## Appendix: Current-crowding contact resistance of a staggered InGaZnO transistor

### Problem

A staggered n-channel thin-film transistor has its gate below an InGaZnO film and its Ti/Au source and drain electrodes on top. The gate extends under each electrode by an overlap $d$. The device is a model system: the parameters marked as assumed are round model values, and the results belong to the model rather than to measured InGaZnO or Ti/Au.

| Quantity | Symbol | Value |
|---|---|---|
| Channel width | $W$ | 10 µm |
| Channel length between the electrodes | $L$ | 1 µm |
| Gate overlap of each contact | $d$ | 300 nm |
| Gate dielectric thickness | $t_{ox}$ | 20 nm |
| Relative permittivity of the dielectric (assumed) | $\varepsilon_r$ | 8 |
| Electron mobility (assumed) | $\mu$ | 10 cm²/(V s) |
| Vertical specific contact resistance (assumed) | $r_c$ | 1.0 × 10⁻⁴ Ω cm² |
| Gate voltage above threshold | $V_{ov}$ | 4 V |
| Drain–source voltage | $V_{DS}$ | 50 mV |

The premises are as follows.

1. Lateral current flows in a thin accumulation sheet and is uniform across the width. The sheet resistance $R_{sh}$ is the same in the channel and under the overlaps.
2. Currents are calculated in the steady state and to first order in $V_{DS}$. The sheet therefore has a uniform charge per area of magnitude $C_{ox}V_{ov}$, where $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$.
3. Each electrode is an equipotential. The vertical current density is the local voltage between sheet and electrode divided by $r_c$, a constant that includes both the Ti/InGaZnO interface and the path through the film thickness.
4. The film beyond the gate edge carries no current, and the two contacts are identical.

**(a)** Derive the resistance $R_c$ of one contact and its limits for short and long overlap.

**(b)** Find $R_cW$, the drain current and the mobility that would be inferred if the contacts were ignored.

**(c)** Find the vertical current density at both ends of the overlap and the share of the contact dissipation that occurs in the vertical path.

**(d)** Find the overlap at which $R_c$ lies 10 % above its long-overlap limit.

**(e)** A second set of transistors obeys the same premises with unknown $R_{sh}$ and $r_c$. At fixed $V_{ov}$, the product of total resistance and width, extrapolated to $L=0$, gives the made-up readings $b_1$ = 13 Ω cm for an overlap $d_1$ = 200 nm and $b_2$ = 9 Ω cm for an overlap $2d_1$. Extract both unknowns.

### Solution

#### (a) The distributed contact

Take the source contact, with $x=0$ at its channel edge and $x=d$ at the gate edge. Let $V(x)$ be the potential of the sheet relative to the electrode and $I(x)$ the conventional sheet current in the $+x$ direction. At the drain, voltages and currents change sign and the resistance is the same.

A strip of length $\mathrm{d}x$ has the lateral resistance $R_{sh}\,\mathrm{d}x/W$ and passes the current $(V/r_c)\,W\,\mathrm{d}x$ to the electrode. Ohm's law and charge conservation give

$$
\frac{\mathrm{d}V}{\mathrm{d}x}=-\frac{R_{sh}}{W}\,I,\qquad \frac{\mathrm{d}I}{\mathrm{d}x}=-\frac{W}{r_c}\,V. \tag{1}
$$

Differentiating the second equation and inserting the first yields

$$
\frac{\mathrm{d}^2I}{\mathrm{d}x^2}=\frac{I}{L_T^2},\qquad L_T=\sqrt{\frac{r_c}{R_{sh}}}. \tag{2}
$$

With $r_c$ in Ω cm² and $R_{sh}$ in Ω, the transfer length $L_T$ is in cm. The whole drain current enters from the channel, $I(0)=I_D$, and premise 4 requires $I(d)=0$. With $u=d/L_T$, the solution that meets both conditions is

$$
I(x)=I_D\,\frac{\sinh[(d-x)/L_T]}{\sinh u}. \tag{3}
$$

The second of Eqs. (1) then gives the vertical current density

$$
j(x)=\frac{V(x)}{r_c}=\frac{I_D}{WL_T}\,\frac{\cosh[(d-x)/L_T]}{\sinh u}. \tag{4}
$$

The contact resistance is defined as $R_c=V(0)/I_D$. Since $r_c/L_T=\sqrt{R_{sh}r_c}$,

$$
\boxed{R_cW=\sqrt{R_{sh}r_c}\,\coth\frac{d}{L_T}} \tag{5}
$$

For short overlap, the expansion $\coth u=1/u+u/3+O(u^3)$ gives

$$
R_cW\simeq\frac{r_c}{d}+\frac{R_{sh}d}{3}\qquad(d\ll L_T). \tag{6}
$$

The leading term corresponds to uniform current through the area $Wd$. For long overlap, $\coth u\to1$ and $R_cW\to\sqrt{R_{sh}r_c}$, independent of $d$. Because $\tanh u$ is smaller than both $u$ and 1 for $u>0$, each of the limits $r_c/d$ and $\sqrt{R_{sh}r_c}$ is a lower bound on $R_cW$.

#### (b) Operating point

The gate capacitance per area is $C_{ox}$ = 8 $\varepsilon_0$/(20 nm) = 354 nF/cm². By premise 2,

$R_{sh}=1/(\mu C_{ox}V_{ov})$ = 1/[10 cm²/(V s) × 354 nF/cm² × 4 V] = 70.6 kΩ.

The two scales of the contact are

$L_T$ = (1.0 × 10⁻⁴ Ω cm² / 70.6 kΩ)$^{1/2}$ = 376 nm,

$\sqrt{R_{sh}r_c}=R_{sh}L_T$ = 70.6 kΩ × 376 nm = 2.66 Ω cm.

Hence $u$ = 0.797, and Eq. (5) gives

$R_cW$ = 2.66 Ω cm × 1.51 = **4.01 Ω cm**,

or $R_c$ = 4.01 kΩ at the given width. The channel and the two contacts are in series, so the total resistance obeys

$$
R_{tot}W=R_{sh}L+2R_cW. \tag{7}
$$

Thus $R_{tot}$ = 7.06 kΩ + 2 × 4.01 kΩ = 15.1 kΩ, and

$I_D$ = 50 mV / 15.1 kΩ = **3.32 µA**.

The contacts take 53.2 % of the drain voltage. Assigning the whole resistance to the channel would give the apparent mobility

$$
\mu_{app}=\frac{L}{R_{tot}WC_{ox}V_{ov}}=\mu\left(1-\frac{2R_c}{R_{tot}}\right),
$$

which is **4.68 cm²/(V s)**, less than half the mobility of the sheet.

#### (c) Current crowding and dissipation

The mean vertical current density is $\bar j=I_D/(Wd)$ = 3.32 µA/(10 µm × 300 nm) = 111 A/cm². Equation (4) decreases monotonically from the channel edge to the gate edge, with the end values

$j(0)=\bar j\,u\coth u$ = **133 A/cm²** and $j(d)=\bar j\,u/\sinh u$ = **99.6 A/cm²**.

The current therefore crowds toward the channel, by the ratio $j(0)/j(d)=\cosh u$ = 1.33. The power dissipated in the vertical path is

$$
P_v=Wr_c\int_0^d j^2\,\mathrm{d}x=\frac{I_D^2\sqrt{R_{sh}r_c}}{W}\,\frac{\sinh 2u+2u}{4\sinh^2u}.
$$

Dividing by the total contact dissipation $I_D^2R_c$ gives

$$
\frac{P_v}{I_D^2R_c}=\frac12+\frac{u}{\sinh 2u}, \tag{8}
$$

which is **83.8 %**. The remaining 16.2 % is dissipated in the sheet under the electrode.

#### (d) Dependence on overlap

At fixed $R_{sh}$ and $r_c$, Eq. (5) and its short-overlap forms take the following values.

| $d$ (nm) | $d/L_T$ | $R_cW$, Eq. (5) (Ω cm) | $r_c/d$ (Ω cm) | Eq. (6) (Ω cm) |
|---|---|---|---|---|
| 100 | 0.266 | 10.2 | 10 | 10.2 |
| 300 | 0.797 | 4.01 | 3.33 | 4.04 |
| 600 | 1.59 | 2.89 | 1.67 | 3.08 |
| 900 | 2.39 | 2.70 | 1.11 | 3.23 |

A fractional excess $\delta$ over the long-overlap limit requires $\coth u=1+\delta$, that is $e^{2u}=(2+\delta)/\delta$. The corresponding overlap is

$$
d_\delta=\frac{L_T}{2}\ln\frac{2+\delta}{\delta}. \tag{9}
$$

For $\delta$ = 10 %, $d_\delta$ = 1.52 × 376 nm = **573 nm**. Lengthening the overlap from 300 nm to this value raises the drain current from 3.32 µA to 3.87 µA. The limit for $d\to\infty$ is 4.04 µA.

Where does a longer overlap stop lowering the contact resistance? The plot shows $R_cW$ against $d$ at fixed $R_{sh}$ = 70.6 kΩ and $r_c$ = 1.0 × 10⁻⁴ Ω cm², with the two lower bounds $r_c/d$ and $\sqrt{R_{sh}r_c}$ crossing at $L_T$ = 376 nm. Equation (6) follows the full result closely up to about $L_T$ but then turns upward, whereas Eq. (5) levels off toward 2.66 Ω cm and stays within 10 % of this limit beyond $d_\delta$ = 573 nm.

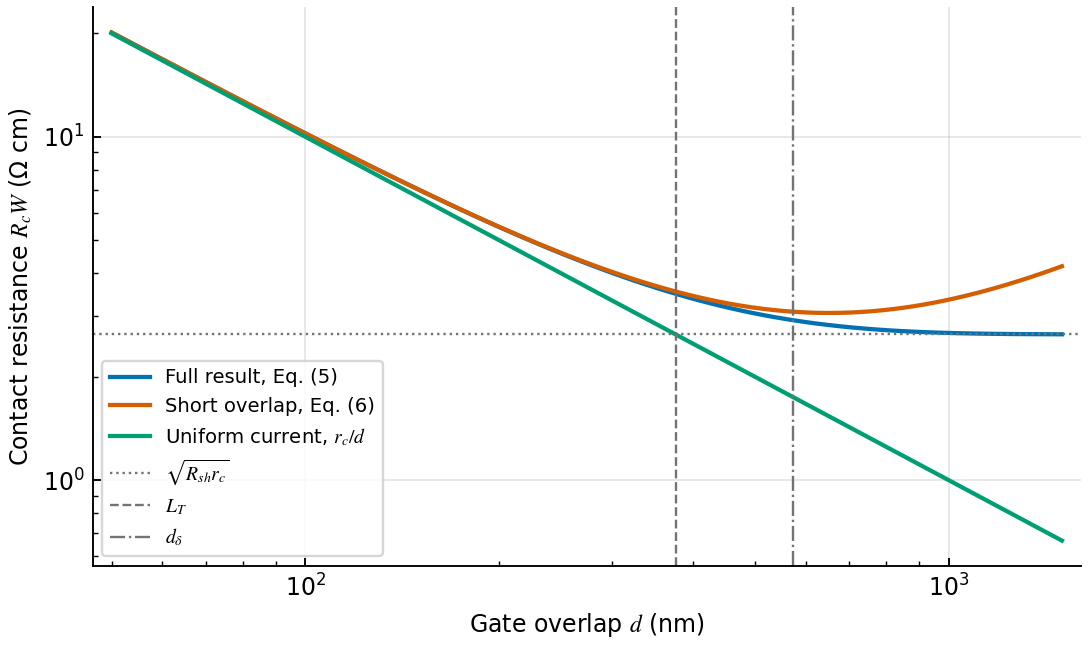

#### (e) Extraction from two overlaps

By Eq. (7), each intercept equals $2R_cW$. With $u_1=d_1/L_T$, the prefactor of Eq. (5) cancels in the ratio of the intercepts:

$$
\rho=\frac{b_1}{b_2}=\frac{\coth u_1}{\coth 2u_1}=\frac{2\cosh^2u_1}{\cosh 2u_1}=1+\frac{1}{\cosh 2u_1}. \tag{10}
$$

The right side falls monotonically from 2 to 1 as $u_1$ grows, so any ratio with $1<\rho<2$ determines a single positive solution,

$$
u_1=\frac12\operatorname{arcosh}\frac{1}{\rho-1}.
$$

The readings give $\rho$ = 1.44 and $u_1$ = 0.725. For the second set, therefore, $L_T=d_1/u_1$ = 276 nm and $\sqrt{R_{sh}r_c}=(b_1/2)\tanh u_1$ = 4.03 Ω cm. The quotient and the product of these two quantities are the unknowns:

$R_{sh}$ = 4.03 Ω cm / 276 nm = **146 kΩ**,

$r_c$ = 4.03 Ω cm × 276 nm = **1.11 × 10⁻⁴ Ω cm²**.

Applying the long-overlap limit to the first reading, with the correct $R_{sh}$, would instead return $(b_1/2)^2/R_{sh}=r_c\coth^2u_1$, which overestimates $r_c$ by a factor of 2.60. Applying the short-overlap limit would return $b_1d_1/2=r_c\,u_1\coth u_1$, an overestimate by a factor of 1.17.